\section*{Appendix: Davydov splitting and polarisation ratio of a molecular layer}

\subsection*{Premises and conventions}

A single crystalline layer contains $N$ cells at lattice vectors $\mathbf R_n$, with periodic boundary conditions and two molecules, $\alpha=1,2$, in each cell. The derivation rests on the following premises.

\begin{enumerate}
\item The molecules are rigid. Each has two non-degenerate states with real wave functions, the ground state $\varphi^0_{n\alpha}$ and the excited state $\varphi^1_{n\alpha}$, separated by the energy $E_0$. The functions in different cells are translated copies of each other.
\item The states of the layer are products of molecular states, without electron exchange or charge transfer between molecules. The ground state is the product of all molecular ground states, and the excited states are restricted to one excitation in the layer.
\item The molecules interact through the instantaneous Coulomb interaction.
\item The two molecules are equivalent: an isometry $g$ of the layer maps sublattice 1 onto sublattice 2 and sublattice 2 onto sublattice 1. The functions on sublattice 2 are chosen as the images under $g$ of those on sublattice 1.
\item Light is a weak probe at normal incidence. Its electric field is uniform over the layer.
\end{enumerate}

With $h_{n\alpha}$ the Hamiltonian of one molecule and $V_{n\alpha,m\beta}$ the interaction of a pair, the Hamiltonian is
\begin{equation}
H=\sum_{n\alpha}h_{n\alpha}+\frac12\sum_{n\alpha\neq m\beta}V_{n\alpha,m\beta}.
\label{eq:H}
\end{equation}
The ground state is $|G\rangle$, and $|n\alpha\rangle$ denotes the state in which molecule $n\alpha$ alone is excited. Energies are counted from $\langle G|H|G\rangle$.

\subsection*{Matrix elements between localised excitations}

Exciting molecule $n\alpha$ changes its own energy by $E_0$ and changes its interaction with every other molecule. Each pair occurs twice in the double sum of \eqref{eq:H}, which cancels the factor $1/2$. Hence
\begin{equation}
\langle n\alpha|H|n\alpha\rangle-\langle G|H|G\rangle=E_0+D_\alpha,
\end{equation}
\begin{equation}
D_\alpha=\sum_{m\beta\neq n\alpha}\left[\langle 1\,0|V_{n\alpha,m\beta}|1\,0\rangle-\langle 0\,0|V_{n\alpha,m\beta}|0\,0\rangle\right],
\label{eq:D}
\end{equation}
where the first label in each pair state belongs to $n\alpha$ and the second to $m\beta$. By translation symmetry $D_\alpha$ does not depend on $n$.

For two different molecules, $\langle n\alpha|H|m\beta\rangle$ requires both molecules to change state. A one-molecule term $h$ acts on one of them at most, so the other supplies a factor $\langle\varphi^0|\varphi^1\rangle=0$. The same factor removes every pair interaction except that between $n\alpha$ and $m\beta$. What remains is the transfer element
\begin{equation}
M_{n\alpha,m\beta}=\langle 1\,0|V_{n\alpha,m\beta}|0\,1\rangle .
\label{eq:M}
\end{equation}
It is real because the wave functions are real, and it is symmetric because $H$ is Hermitian. It depends on the cells through $\mathbf R_m-\mathbf R_n$ alone. We set $M_{n\alpha,n\alpha}=0$.

\subsection*{Reduction to a two-by-two problem}

The Bloch combinations
\begin{equation}
|\mathbf k\alpha\rangle=\frac1{\sqrt N}\sum_n e^{i\mathbf k\cdot\mathbf R_n}|n\alpha\rangle
\end{equation}
are orthonormal. Writing $\mathbf R_m=\mathbf R_n+\mathbf R_p$ in the transfer part of the Hamiltonian gives
\begin{equation}
\frac1N\sum_n e^{i(\mathbf k'-\mathbf k)\cdot\mathbf R_n}\sum_p e^{i\mathbf k'\cdot\mathbf R_p}M_{0\alpha,p\beta}
=\delta_{\mathbf k\mathbf k'}L_{\alpha\beta}(\mathbf k),
\end{equation}
\begin{equation}
L_{\alpha\beta}(\mathbf k)=\sum_p e^{i\mathbf k\cdot\mathbf R_p}M_{0\alpha,p\beta}.
\label{eq:L}
\end{equation}
Different wave vectors therefore do not mix, and each $\mathbf k$ leaves a two-by-two matrix with elements $(E_0+D_\alpha)\delta_{\alpha\beta}+L_{\alpha\beta}(\mathbf k)$.

The sum in \eqref{eq:L} has a definite value at $\mathbf k=0$ for a large layer. If $|M|\le C/r^3$ at large distance $r$, as for interacting transition dipoles, and $\sigma$ is the number of molecules per area, the continuum estimate of the sum of absolute values beyond a radius $r_0$ is
\begin{equation}
\sigma C\int_{r_0}^{\infty}\frac{2\pi r\,dr}{r^3}=\frac{2\pi\sigma C}{r_0}.
\end{equation}
This is finite, so the sum converges absolutely and does not depend on the order of summation.

The symmetry $g$ now fixes the form of the matrix at $\mathbf k=0$. Coulomb interactions depend on distances alone and are unchanged by $g$. The mapping takes all neighbours of a molecule on sublattice 1 to all neighbours of its image on sublattice 2. A sign acquired by a wave function drops out of \eqref{eq:D}, where each function occurs twice. Therefore $D_1=D_2\equiv D$. The mapping also takes transfer elements within sublattice 1 to those within sublattice 2, with no change of sign because of the choice made in premise 4. Thus $L_{11}(0)=L_{22}(0)$. Finally,
\begin{equation}
L_{21}(0)=\sum_p M_{02,p1}=\sum_p M_{p1,02}=\sum_p M_{01,(-p)2}=L_{12}(0),
\end{equation}
where the second step uses the symmetry of $M$, the third uses translation, and $(-p)$ denotes the cell at $-\mathbf R_p$. From here on $L_{11}$ and $L_{12}$ stand for the values at $\mathbf k=0$. The matrix is
\begin{equation}
H(0)=\begin{pmatrix}E_0+D+L_{11}&L_{12}\\ L_{12}&E_0+D+L_{11}\end{pmatrix}.
\label{eq:H2}
\end{equation}

\subsection*{Energies and splitting}

Acting with \eqref{eq:H2} on the vectors $(1,\pm1)/\sqrt2$ returns the same vectors multiplied by
\begin{equation}
E_\pm=E_0+D+L_{11}\pm L_{12}.
\label{eq:E}
\end{equation}
The corresponding states are
\begin{equation}
|\pm\rangle=\frac{|\mathbf 0\,1\rangle\pm|\mathbf 0\,2\rangle}{\sqrt2}.
\label{eq:states}
\end{equation}
The Davydov splitting is
\begin{equation}
\Delta=|E_+-E_-|=2|L_{12}|.
\label{eq:split}
\end{equation}
The terms $D$ and $L_{11}$ shift both levels together. The coupling between the sublattices alone separates them. In what follows $L_{12}\neq0$, so that the two states are distinct in energy.

\subsection*{Transition dipoles}

Let $\mathbf P$ be the dipole operator of the layer, the sum of the molecular dipole operators, and let $\boldsymbol\mu_\alpha=\langle\varphi^1_{n\alpha}|\mathbf P_{n\alpha}|\varphi^0_{n\alpha}\rangle$. In $\langle n\alpha|\mathbf P|G\rangle$ the operators of all other molecules vanish by orthogonality, which leaves $\boldsymbol\mu_\alpha$. For a Bloch state,
\begin{equation}
\langle\mathbf k\alpha|\mathbf P|G\rangle=\frac{\boldsymbol\mu_\alpha}{\sqrt N}\sum_n e^{-i\mathbf k\cdot\mathbf R_n}=\sqrt N\,\boldsymbol\mu_\alpha\,\delta_{\mathbf k,0}.
\end{equation}
The uniform field thus excites the states at $\mathbf k=0$ and no others. Equation \eqref{eq:states} gives their dipoles:
\begin{equation}
\mathbf P_\pm=\sqrt N\,\frac{\boldsymbol\mu_1\pm\boldsymbol\mu_2}{\sqrt2}.
\label{eq:P}
\end{equation}
Since $g$ is an isometry, it preserves lengths and $|\boldsymbol\mu_1|=|\boldsymbol\mu_2|\equiv\mu$. It follows that
\begin{equation}
\mathbf P_+\cdot\mathbf P_-=\frac N2\left(|\boldsymbol\mu_1|^2-|\boldsymbol\mu_2|^2\right)=0,
\end{equation}
so the two transitions are polarised at right angles. With $\theta$ the angle between $\boldsymbol\mu_1$ and $\boldsymbol\mu_2$, and $0<\theta<\pi$,
\begin{align}
|\mathbf P_+|^2&=N\mu^2(1+\cos\theta)=2N\mu^2\cos^2\frac\theta2,\\
|\mathbf P_-|^2&=N\mu^2(1-\cos\theta)=2N\mu^2\sin^2\frac\theta2.
\end{align}
Their sum is $2N\mu^2$, the total for $2N$ uncoupled molecules. The coupling redistributes this strength between the two energies without changing the total.

\subsection*{Polarisation ratio}

For a field $F\hat{\mathbf e}\cos\omega t$ the perturbation is $-F\,\hat{\mathbf e}\cdot\mathbf P\cos\omega t$. Its part that drives absorption has amplitude $F/2$, and Fermi's golden rule gives the transition rate
\begin{equation}
W_\pm=\frac{\pi F^2}{2\hbar}\,|\hat{\mathbf e}\cdot\mathbf P_\pm|^2\,\delta(E_\pm-\hbar\omega).
\end{equation}
The intensity $I_\pm$ of a band is defined here as the integral of $W_\pm$ over photon energy at fixed $F$. It is proportional to $|\hat{\mathbf e}\cdot\mathbf P_\pm|^2$. Let the molecular transition dipoles lie in the plane of the layer, and let $\chi$ be the angle from $\mathbf P_+$ to $\hat{\mathbf e}$. Then
\begin{equation}
I_+\propto\cos^2\frac\theta2\cos^2\chi,\qquad
I_-\propto\sin^2\frac\theta2\sin^2\chi,
\label{eq:chi}
\end{equation}
with the same constant of proportionality. Measuring each band with light polarised along its own dipole gives the polarisation ratio
\begin{equation}
\rho=\frac{I_-(\chi=\pi/2)}{I_+(\chi=0)}=\frac{|\boldsymbol\mu_1-\boldsymbol\mu_2|^2}{|\boldsymbol\mu_1+\boldsymbol\mu_2|^2}=\tan^2\frac\theta2.
\label{eq:rho}
\end{equation}
This is the oriented-gas ratio: it contains the directions of the molecular dipoles and not the coupling. If absorbed power is integrated instead of the transition rate, each band acquires the factor $\hbar\omega=E_\pm$, and the ratio becomes
\begin{equation}
\rho_{\mathrm{pow}}=\frac{E_-}{E_+}\tan^2\frac\theta2.
\label{eq:pow}
\end{equation}

Equation \eqref{eq:chi} also gives the polarisation at which the two bands have equal intensity. The condition $\tan^2\chi=\cot^2(\theta/2)$ has the solution $\chi=(\pi-\theta)/2$ between 0 and $\pi/2$.

The labels $+$ and $-$ depend on a sign convention. Reversing the sign of all $\varphi^1_{n2}$ turns $\boldsymbol\mu_2$ into $-\boldsymbol\mu_2$, $L_{12}$ into $-L_{12}$ and $\theta$ into $\pi-\theta$. The labels are exchanged, while each physical state keeps its energy and its dipole strength. The signs of $L_{12}$ and $\boldsymbol\mu_2$ must therefore be taken from the same choice of wave functions. With that choice, $L_{12}<0$ places the state with dipole along $\boldsymbol\mu_1+\boldsymbol\mu_2$ at the lower energy.

\subsection*{Illustration: a model pentacene layer}

A pentacene film in its thin-film phase is represented by one layer that satisfies the premises above. The geometry and all parameters are assumed, so the results belong to this model. The lattice is rectangular with axes $a$ and $b$, and molecule 2 sits at the centre of the cell whose corners are occupied by molecules 1. The transition dipoles lie in the plane, at angles $+\theta/2$ and $-\theta/2$ from $a$. The operation $g$ reverses the $b$ coordinate and then shifts the layer by half a cell along both axes.

The assumed molecular energy is $E_0=$ 2.1 eV and the assumed shift is $D=$ −0.2 eV. Each molecule is coupled to its two neighbours along $a$ on the same sublattice by an assumed $J_a=$ 10 meV, and to its four nearest neighbours on the other sublattice by an assumed $J=$ −15 meV. All other transfer elements are set to zero. The assumed angle is $\theta=$ 50$^\circ$. Equation \eqref{eq:L} reduces to
\begin{equation}
L_{11}=2J_a,\qquad L_{12}=4J,
\end{equation}
which gives $L_{11}=$ 20.0 meV and $L_{12}=$ −60.0 meV. From \eqref{eq:E} and \eqref{eq:split},
\begin{align}
E_+&=\text{1.86 eV},\\
E_-&=\text{1.98 eV},\\
\Delta&=\text{120 meV}.
\end{align}

The dipole $\mathbf P_+$ points along $a$ and $\mathbf P_-$ along $b$. The lower band is therefore polarised along $a$ and the upper band along $b$. Equation \eqref{eq:rho} gives the intensity ratio of upper to lower band,
\begin{equation}
\rho=\tan^2\frac\theta2=\text{0.217},
\end{equation}
so the lower band is the stronger one. For absorbed power, \eqref{eq:pow} gives 0.231. The two bands have equal intensity $I_\pm$ when the light is polarised at 65.0$^\circ$ from $a$.

The intensities of the lower band, $I_+$, and the upper band, $I_-$, are compared in the figure as the polarisation turns from $a$ to $b$, with $\theta=$ 50$^\circ$ held fixed and both intensities divided by $I_+(\chi=0)$. The lower band fades to zero while the upper band grows from zero to only 0.217, the ratio $\rho$. The curves therefore cross closer to $b$ than to $a$, at the marked angle.

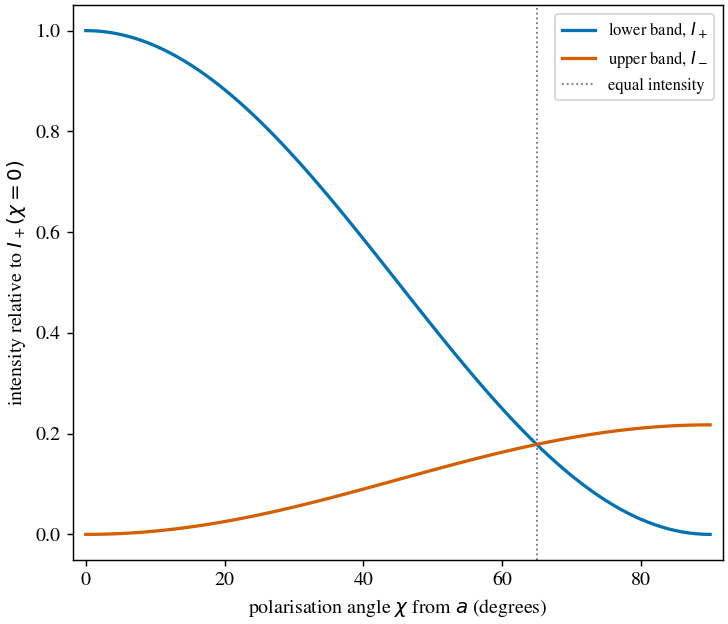

